\section*{Adiabatic entropy of a dot with spin: a wrong attempt and its repair}

The attempt below is wrong: it carries the integral theorem for the adiabatic (housekeeping) entropy over to an odd variable, the spin.

\subsection*{Premises}

I take a finite Markov process with time-dependent rates $w(m,n)$ for $n\to m$, escape rates $r(n)=\sum_m w(m,n)$ and generator $W(m,n)=w(m,n)-r(n)\delta_{mn}$. The instantaneous stationary state $\pi$, with $W\pi=0$, is unique and positive; the distribution $p_t$ is positive. Time reversal maps $n$ to $\bar n$, and $w(m,n)$, $w(n,m)$, $w(\bar n,\bar m)$ vanish together. Entropies are in units of $k_B$. A path on $[0,\tau]$ with jumps $n_{j-1}\to n_j$ has weight
\begin{equation}
\mathcal P=p_0(n_0)\prod_j w(n_j,n_{j-1})\,e^{-\int r(n)\,dt}.
\end{equation}
Let a normalised conjugate process give the partner paths, assigned one-to-one, weights $\mathcal P_c$ with the same support. Summing $\mathcal P=e^S\mathcal P_c$ at fixed $S=\ln(\mathcal P/\mathcal P_c)$ gives
\begin{equation}\label{ft}
\frac{P(S)}{P_c(-S)}=e^S,\qquad \langle e^{-S}\rangle=1,
\end{equation}
where $P_c$ is the distribution of $\ln(\mathcal P_c/\mathcal P)$ in the conjugate process.

The reversed process starts from $p_\tau(\bar n)$, runs the protocol backwards and visits the barred states in reverse order. It defines
\begin{equation}
S_{\rm tot}=\ln\frac{p_0(n_0)}{p_\tau(n_\tau)}+\sum_j\ln\frac{w(n_j,n_{j-1})}{w(\bar n_{j-1},\bar n_j)}+\int[r(\bar n)-r(n)]\,dt .
\end{equation}
The dual rates $w^+(m,n)=w(n,m)\pi(m)/\pi(n)$ have escape rates $r(n)$, because $W\pi=0$. Run backwards from $p_\tau$, without bars, they define
\begin{equation}
S_{\rm na}=\ln\frac{p_0(n_0)}{p_\tau(n_\tau)}+\sum_j\ln\frac{\pi(n_j)}{\pi(n_{j-1})}.
\end{equation}
Both obey \eqref{ft}.

My model dot is empty ($0$) or holds one electron of energy $E$ and spin $\sigma=\pm1$, with $\bar0=0$ and $\bar\sigma=-\sigma$. I record only dot states, so the rates of the two leads add:
\begin{equation}
w(\sigma,0)=\Gamma g_\sigma,\quad w(0,\sigma)=\Gamma(1-g_\sigma),\quad
g_\sigma=\frac{1+\sigma q}{2}f_L+\frac{1-\sigma q}{2}f_R ,
\end{equation}
with $f_\nu=1/(1+e^{(E-\mu_\nu)/k_BT})$. By convention, reversal leaves the spin selectivity $q$ and the chemical potentials unchanged. The stationary state has $\pi(\sigma)/\pi(0)=g_\sigma/(1-g_\sigma)$.

I assume $q=0.8$, $\mu_L=-\mu_R=2\,k_BT$ and $\Gamma\tau=1$. The dot starts stationary at an assumed level $E=5\,k_BT$, which steps at $t=0$ to an assumed $0.5\,k_BT$. After the step, $a\equiv g_\uparrow=0.743$ and $b\equiv g_\downarrow=0.150$.

\subsection*{The wrong attempt}

Subtracting, I get $S_{\rm a}=S_{\rm tot}-S_{\rm na}$ as
\begin{equation}\label{sa}
S_{\rm a}=\sum_j\ln\frac{w(n_j,n_{j-1})}{v(n_j,n_{j-1})}+\int[r(\bar n)-r(n)]\,dt,\qquad
v(m,n)=w(\bar n,\bar m)\frac{\pi(m)}{\pi(n)},
\end{equation}
so that
\begin{equation}\label{weight}
\mathcal P e^{-S_{\rm a}}=p_0(n_0)\prod_j v(n_j,n_{j-1})\,e^{-\int r(\bar n)\,dt}.
\end{equation}
I read $v$ as the dual rates with bars inserted, and carry over their escape rate:
\begin{equation}\label{bad}
\sum_m v(m,n)=r(\bar n).\qquad\text{(wrong)}
\end{equation}
Then \eqref{weight} is a normalised path weight, and \eqref{ft} with Jensen's inequality yields
\begin{equation}\label{claim}
\langle e^{-S_{\rm a}}\rangle=1,\qquad \langle S_{\rm a}\rangle\ge0.\qquad\text{(wrong)}
\end{equation}

\subsection*{The symptom}

I compute the mean directly from \eqref{sa}. The jump $0\to{\uparrow}$ contributes $\ln[(1-a)/(1-b)]$, the jump ${\uparrow}\to0$ contributes $\ln(a/b)$, and waiting in $\uparrow$ adds $\Gamma(a-b)$ per unit time. For $\downarrow$, I exchange $a$ and $b$. Hence $d\langle S_{\rm a}\rangle/dt=\sum_n p_t(n)s(n)$, with
\begin{equation}
s(0)=\Gamma(a-b)\ln\frac{1-a}{1-b},\qquad
s(\uparrow)=\Gamma\Big[(1-a)\ln\frac ab+a-b\Big],
\end{equation}
and $s(\downarrow)$ by the same exchange. For $a\ne b$, $s(0)$ is negative, and my dot starts empty with probability $0.952$. Integrating with $p_t=e^{Wt}p_0$ gives $\langle S_{\rm a}\rangle=-0.270$. This negative mean contradicts \eqref{claim}.

\subsection*{The faulty line}

The fault is \eqref{bad}. With $\bar\pi(n)=\pi(\bar n)$, the definition of $v$ gives
\begin{equation}
D(n)\equiv\sum_m v(m,n)-r(\bar n)=\frac{(W\bar\pi)(\bar n)}{\pi(n)}.
\end{equation}
So I had used $W\bar\pi=0$, whereas I know $W\pi=0$. By uniqueness, $D$ vanishes in every state if and only if $\bar\pi=\pi$. The bias polarises the dot, and
\begin{equation}
D(0)=\frac{\Gamma(a-b)^2}{(1-a)(1-b)},\quad
D(\uparrow)=\Gamma\frac{b-a}{a},\quad
D(\downarrow)=\Gamma\frac{a-b}{b}.
\end{equation}

\subsection*{The mended derivation}

The process with rates $v$, run forwards from $p_0$, has escape rates $r(\bar n)+D(n)$. Its normalised weight $\mathcal P_v$ is therefore \eqref{weight} times $e^{-\int D\,dt}$, and the quantity obeying \eqref{ft} is
\begin{equation}
S_v=\ln\frac{\mathcal P}{\mathcal P_v}=S_{\rm a}+\int D(n)\,dt .
\end{equation}
The mended split reads
\begin{equation}
S_{\rm tot}=S_{\rm na}+S_v-\int D(n)\,dt,\qquad
\langle e^{-S_{\rm tot}}\rangle=\langle e^{-S_{\rm na}}\rangle=\langle e^{-S_v}\rangle=1 .
\end{equation}
For even variables, $\bar n=n$ gives $v=w^+$, $D=0$ and $S_v=S_{\rm a}$. The reversed, dual and dual-reversed processes then give \eqref{ft} separately for $S_{\rm tot}$, $S_{\rm a}$ and $S_{\rm na}$.

\subsection*{Size of the error}

Let $u(n,t)$ be the sum of \eqref{weight} over paths ending in $n$ at time $t$. It starts at $p_0$ and obeys $\dot u=Mu$, with
\begin{equation}
M(m,n)=v(m,n)-r(\bar n)\delta_{mn}=\frac{\pi(m)}{\pi(n)}W(\bar n,\bar m).
\end{equation}
The rates are constant after the step, so I exponentiate and sum over final states:
\begin{equation}\label{size}
\langle e^{-S_{\rm a}}\rangle=\sum_n\frac{p_0(n)}{\pi(n)}\,(e^{W\tau}\bar\pi)(\bar n)
\;\xrightarrow{\ \tau\to\infty\ }\;\sum_n p_0(n)\frac{\pi(\bar n)}{\pi(n)}.
\end{equation}
For $p_0=\pi$ this equals one at every $\tau$, so a check without the level step would miss the fault. With the step, \eqref{size} gives $1.58$ at $\Gamma\tau=1$, which is $58$\% above the claimed value, and tends to $1.042$ at long times. At $\Gamma\tau=1$ the omitted term has mean $\langle\int D\,dt\rangle=1.02$. Adding it to $\langle S_{\rm a}\rangle=-0.270$ gives $\langle S_v\rangle=0.751$, positive as the mended theorem requires.

The average $\langle e^{-S_{\rm a}}\rangle$ climbs away from the claimed value of one, peaks near $\Gamma\tau=1$ and settles at $1.042$ instead of returning, while the mended $\langle e^{-S_v}\rangle$ stays at one throughout. I plot both against the duration $\Gamma\tau$ after the step from $E=5\,k_BT$ to $0.5\,k_BT$, holding $q=0.8$ and $\mu_L=-\mu_R=2\,k_BT$ fixed.

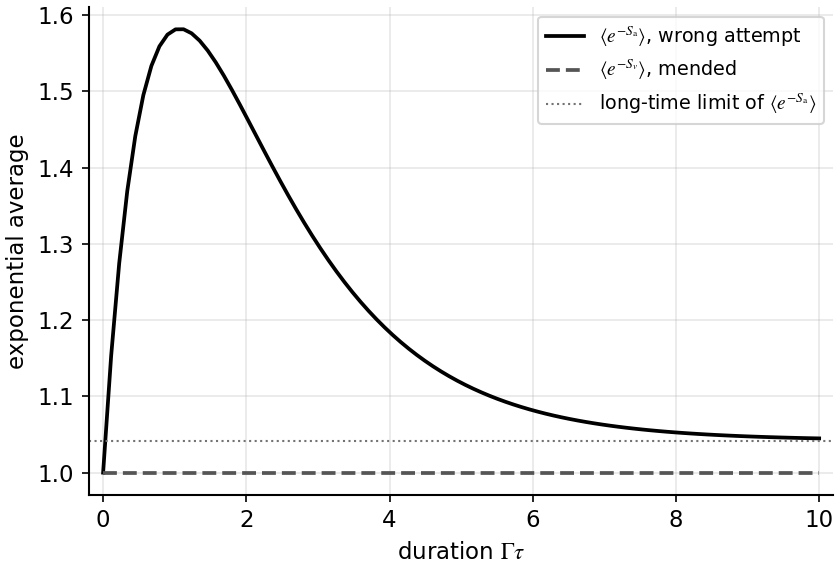

